# Fastest slip-free furnace ramp and its minimum duration

**Result to be derived.** A (001) wafer of radius $R$ is heated through its rim. Slip starts when the resolved shear stress exceeds $\tau(T)=C\,e^{Q/kT}$. The largest slip-free heating rate at rim temperature $T$ is

$$b(T)=\Lambda\,\frac{\kappa\,\tau(T)}{\alpha E R^2},\qquad \Lambda=16\sqrt6\,(\sqrt2-1),$$

with $\Lambda$ = 16.2. For $kT\ll Q$ and a start far below $T$, the minimum duration is

$$t_*=\frac{kT^2}{Q\,b(T)} .$$

## Premises and conventions

I write $k$ for Boltzmann's constant, $\kappa$ for the thermal diffusivity (not the conductivity), and $\alpha$ for the linear expansion coefficient. Tensile stress is positive. The axes $x,y$ lie along [100] and [010], and $r$ is the distance from the wafer centre.

1. Heat enters through the rim alone. The temperature is uniform through the thickness and depends on $r$ and time.
2. The wafer is a thin elastic disc in plane stress, with no traction on its rim and no bending. Thermal strain is the sole source of stress.
3. Silicon is treated as a cubic crystal with compliances $s_{11},s_{12},s_{44}$. These, $\alpha$ and $\kappa$ are constant.
4. Slip occurs on the 12 systems $\{111\}\langle110\rangle$. A point is slip-free if the modulus of the resolved shear stress on every system is at most $\tau$ at the local temperature. $C$ and $Q$ are positive constants.
5. The heating rate changes slowly enough for the temperature profile to be that of a constant rate. Step 5 turns this into a condition.

## Step 1: temperature profile

At a constant rate $b$ every point warms at the same rate, so the heat equation becomes

$$b=\kappa\,\frac1r\frac{d}{dr}\!\left(r\frac{dT}{dr}\right).$$

I integrate once, using regularity at the centre, to get $dT/dr=br/(2\kappa)$. A second integration gives

$$T(r)=T_R-\frac{b\,(R^2-r^2)}{4\kappa},$$

where $T_R$ is the rim temperature. During heating $b>0$, so the rim is the hottest place.

## Step 2: thermal stress

I keep the cubic anisotropy, because it fixes what $E$ means. The in-plane strains are

$$\epsilon_x=s_{11}\sigma_x+s_{12}\sigma_y+\alpha T,\quad
\epsilon_y=s_{12}\sigma_x+s_{11}\sigma_y+\alpha T,\quad
\gamma_{xy}=s_{44}\sigma_{xy},$$

with $T$ counted from any fixed reference. An Airy function $\phi$ satisfies equilibrium identically through

$$\sigma_x=\phi_{yy},\qquad \sigma_y=\phi_{xx},\qquad \sigma_{xy}=-\phi_{xy}.$$

Compatibility, $\partial_y^2\epsilon_x+\partial_x^2\epsilon_y=\partial_x\partial_y\gamma_{xy}$, then requires

$$s_{11}(\phi_{xxxx}+\phi_{yyyy})+(2s_{12}+s_{44})\phi_{xxyy}=-\alpha\nabla^2T=-\frac{\alpha b}{\kappa}.$$

The right side is constant, so I try a polynomial of fourth degree, $\phi=A(R^2-r^2)^2$. Both $\phi$ and $d\phi/dr$ vanish at $r=R$, which leaves the rim free of traction. Inserting it into the field equation gives

$$A\,(48s_{11}+16s_{12}+8s_{44})=-\frac{\alpha b}{\kappa}.$$

I define the modulus

$$E=\frac{8}{6s_{11}+2s_{12}+s_{44}},$$

so that $A=-\alpha E b/(64\kappa)$. For an isotropic solid $s_{44}=2(s_{11}-s_{12})$, and $E$ becomes Young's modulus $1/s_{11}$.

With $\sigma_r=\phi'/r$ and $\sigma_\theta=\phi''$, the stresses are

$$\sigma_r=\frac{\alpha E b}{16\kappa}(R^2-r^2),\qquad
\sigma_\theta=\frac{\alpha E b}{16\kappa}(R^2-3r^2).$$

The polynomial meets the field equation and the boundary conditions. By the uniqueness theorem for a linear elastic body with positive strain energy, it gives the stress in the disc. At the centre the stress is an equal biaxial tension. At the rim it is a pure hoop compression of magnitude $\alpha E bR^2/(8\kappa)$.

## Step 3: the most heavily loaded slip system

**At the rim.** The stress is uniaxial along the tangent $\mathbf n=(\cos\varphi,\sin\varphi,0)$. For a slip plane with unit normal $\mathbf N$ and a unit slip direction $\mathbf d$, the resolved shear stress is the hoop stress times $(\mathbf n\cdot\mathbf N)(\mathbf n\cdot\mathbf d)$. I abbreviate $c=\cos\varphi$ and $s=\sin\varphi$.

- For the planes $(1,1,\pm1)$, the first factor is $(c+s)/\sqrt3$. The second is $(c-s)/\sqrt2$, $c/\sqrt2$ or $s/\sqrt2$, up to sign.
- For the planes $(1,-1,\pm1)$, the first factor is $(c-s)/\sqrt3$. The second is $(c+s)/\sqrt2$, $c/\sqrt2$ or $s/\sqrt2$, up to sign.

After multiplication by $\sqrt6$, the 12 moduli reduce to five different expressions:

$$|c^2-s^2|,\quad |c(c+s)|,\quad |s(c+s)|,\quad |c(c-s)|,\quad |s(c-s)|.$$

The first is at most 1. The other four turn into one another under reflections of $\mathbf n$, so they share one maximum over the rim. For the second expression,

$$c(c+s)=\tfrac12\,(1+\cos2\varphi+\sin2\varphi)\le\tfrac12(1+\sqrt2),$$

with equality at $\varphi=\pi/8$. The lower bound of the same expression, $\tfrac12(1-\sqrt2)$, has a smaller modulus. The upper bound exceeds 1, so the largest orientation factor is

$$m=\frac{1+\sqrt2}{2\sqrt6},$$

which is 0.493. By crystal symmetry, eight points of the rim reach it.

**Inside the wafer.** I set $u=r^2/R^2$ and $S=\alpha E bR^2/(16\kappa)$. Then

$$\sigma_r=S(1-u),\qquad \sigma_\theta=S(1-3u).$$

At a fixed azimuth, the resolved shear stress on any one system is linear in these stresses and therefore linear in $u$. The modulus of a linear function on an interval is largest at an end, so I compare the centre with the rim.

At the centre the stress tensor is $S$ times the in-plane unit tensor. Since $\mathbf N\cdot\mathbf d=0$, the resolved shear stress is $-S N_zd_z$. Its modulus is either 0 or $S/\sqrt6$. The largest value at the rim is $2Sm=S(1+\sqrt2)/\sqrt6$, which is greater.

The rim is also the hottest place, and $\tau$ falls with temperature. Thus if the worst rim points satisfy the slip limit, every other point does:

$$|\text{resolved shear stress}|\le 2Sm\le\tau(T_R)\le\tau(T(r)).$$

## Step 4: the ramp limit

From here on a bare $T$ denotes the rim temperature. The wafer is slip-free if and only if

$$m\,\frac{\alpha E b R^2}{8\kappa}\le\tau(T).$$

Equality gives the fastest rate, with the coefficient

$$\Lambda=\frac8m=\frac{16\sqrt6}{1+\sqrt2}=16\sqrt6\,(\sqrt2-1).$$

This is the stated ramp limit. Because the other properties are constant, $b(T)$ carries the same factor $e^{Q/kT}$ as $\tau(T)$.

## Step 5: condition for the quasi-steady profile

Along the fastest ramp the rate falls as the wafer warms, so I need the first correction to the profile. To first order in $\dot b=db/dt$,

$$T(r,t)=T_R-\frac{b(R^2-r^2)}{4\kappa}+\frac{\dot b\,(3R^4-4R^2r^2+r^4)}{64\kappa^2}.$$

Insertion into $\partial_tT=\kappa\nabla^2T$ confirms this, since both sides equal $b-\dot b(R^2-r^2)/(4\kappa)$ when $\ddot b$ is dropped. Averaging over the disc area gives the excess of the rim temperature over the mean:

$$T_R-\overline T=\frac{bR^2}{8\kappa}(1+\delta),\qquad \delta=-\frac{\dot b R^2}{6\kappa b}.$$

On the fastest ramp $\dot b=b\,db/dT=-Qb^2/(kT^2)$. Therefore

$$\delta=\frac{R^2Qb}{6\kappa kT^2}=\frac{\Lambda}{6}\,\frac{Q\,\tau(T)}{\alpha E\,kT^2}.$$

Premise 5 thus means $\delta\ll1$. Both $R$ and $\kappa$ have cancelled from the last form. Since $\tau$ falls and $T^2$ grows during heating, $\delta$ is largest at the start of the ramp. The start temperature must satisfy the condition too.

## Step 6: minimum duration

Let the rim go from $T_0$ to $T$, with the quasi-steady profile already present at the start. A slip-free schedule obeys $dT'/dt\le b(T')$ throughout. Dividing by $b(T')$ and integrating over time gives

$$t\ge t_{\min}=\int_{T_0}^{T}\frac{dT'}{b(T')}.$$

Equality holds when the ramp follows the limit at every temperature, so that ramp is the fastest.

To evaluate the integral I introduce

$$\theta=\frac{kT}{Q},\qquad v=\frac{Q}{kT'}-\frac{Q}{kT},\qquad v_0=\frac{Q}{kT_0}-\frac{Q}{kT}.$$

Then $T'=T/(1+\theta v)$, $dT'=-\theta T\,dv/(1+\theta v)^2$ and $b(T')=b(T)e^{v}$. The minus sign reverses the limits, and $\theta T=kT^2/Q$, so

$$t_{\min}=t_*\int_0^{v_0}\frac{e^{-v}}{(1+\theta v)^2}\,dv,\qquad t_*=\frac{kT^2}{Q\,b(T)}.$$

This substitution involves no approximation. I now bound the integral from both sides.

*Upper bound.* For $v>0$ the denominator exceeds 1, so the integral is less than $1-e^{-v_0}$.

*Lower bound.* The function $(1+\theta v)^{-2}$ is convex, and $e^{-v}$ is a probability density on $v>0$ with mean 1. Jensen's inequality makes the integral from 0 to infinity at least $(1+\theta)^{-2}$. The part beyond $v_0$ is less than $e^{-v_0}$.

Together,

$$\frac{1}{(1+\theta)^2}-e^{-v_0}<\frac{t_{\min}}{t_*}<1-e^{-v_0}.$$

For $kT\ll Q$ we have $\theta\to0$. A start far below $T$ means $v_0\gg1$. Both bounds then tend to 1, which proves $t_{\min}\to t_*$. At finite $\theta$ and $v_0$, $t_*$ is an upper bound on the minimum duration.

Written out,

$$t_*=\frac{\alpha E R^2kT^2}{\Lambda\kappa Q\,\tau(T)}.$$

At fixed material parameters and temperature, $t_*$ grows as the square of the wafer radius. Halving the shear limit at fixed $Q$ doubles it.

## Numerical illustration: a wafer in a furnace ramp

I take a wafer of diameter 300 mm whose rim goes from 800 °C to 1000 °C.

For the elastic constants I use compiled values for silicon (Oses 2018, temperature not stated) and hold them constant: $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The compliances follow from

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
s_{44}=\frac1{C_{44}},$$

and the modulus is $E$ = 147 GPa.

The other parameters are assumed for this model wafer:

- diffusivity $\kappa$ = 0.1 cm²/s;
- expansion coefficient $\alpha$ = 4 ppm/K;
- shear limit with $C$ = 50 Pa and $Q$ = 1 eV.

The rates and durations below are therefore the model's.

| Quantity | At the start | At the end |
|---|---:|---:|
| Rim temperature (°C) | 800 | 1000 |
| Shear limit $\tau$ (MPa) | 2.48 | 0.454 |
| Ramp limit $b$ (K/min) | 1.83 | 0.335 |
| Rim minus centre temperature (K) | 17.2 | 3.14 |
| Correction $\delta$ | 0.115 | 0.0150 |

I accept the quasi-steady profile if $\delta$ stays below 0.15, and it does so throughout the ramp.

The far-below formula gives $t_*$ = 6.96 h. For this finite start, $\theta$ = 0.110 and $v_0$ = 1.70. The bounds place $t_{\min}$ between 4.38 h and 5.68 h. Evaluating the integral gives

**$t_{\min}$ = 5.02 h.**

A ramp at one constant rate must respect the limit at the end temperature, where $b(T)$ is smallest. It would take $(T-T_0)/b(T)$ = 9.96 h. Following the falling limit instead saves 4.94 h in this model.

How does the time saved by following the limit depend on the end temperature? The plot shows the durations of both ramps and the far-below formula $t_*$ for the same 300 mm model wafer, with the start held at 800 °C. The saving grows as the end temperature rises, while $t_*$ stays above $t_{\min}$ and overestimates it by a smaller factor the further the end lies above the start.

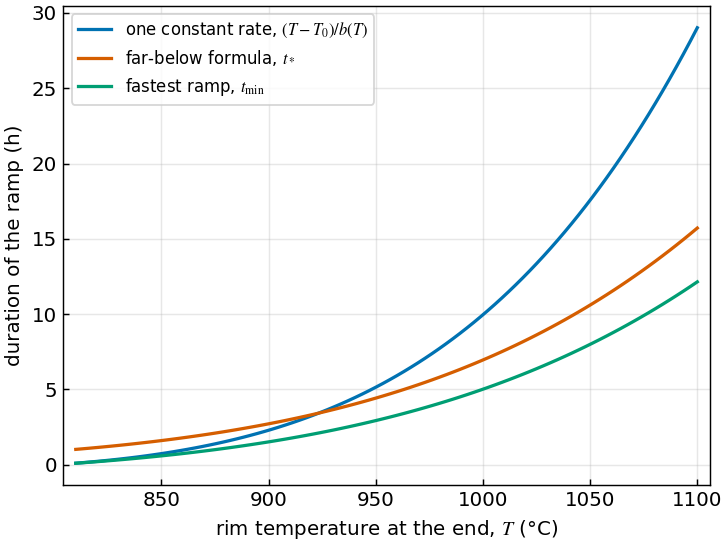

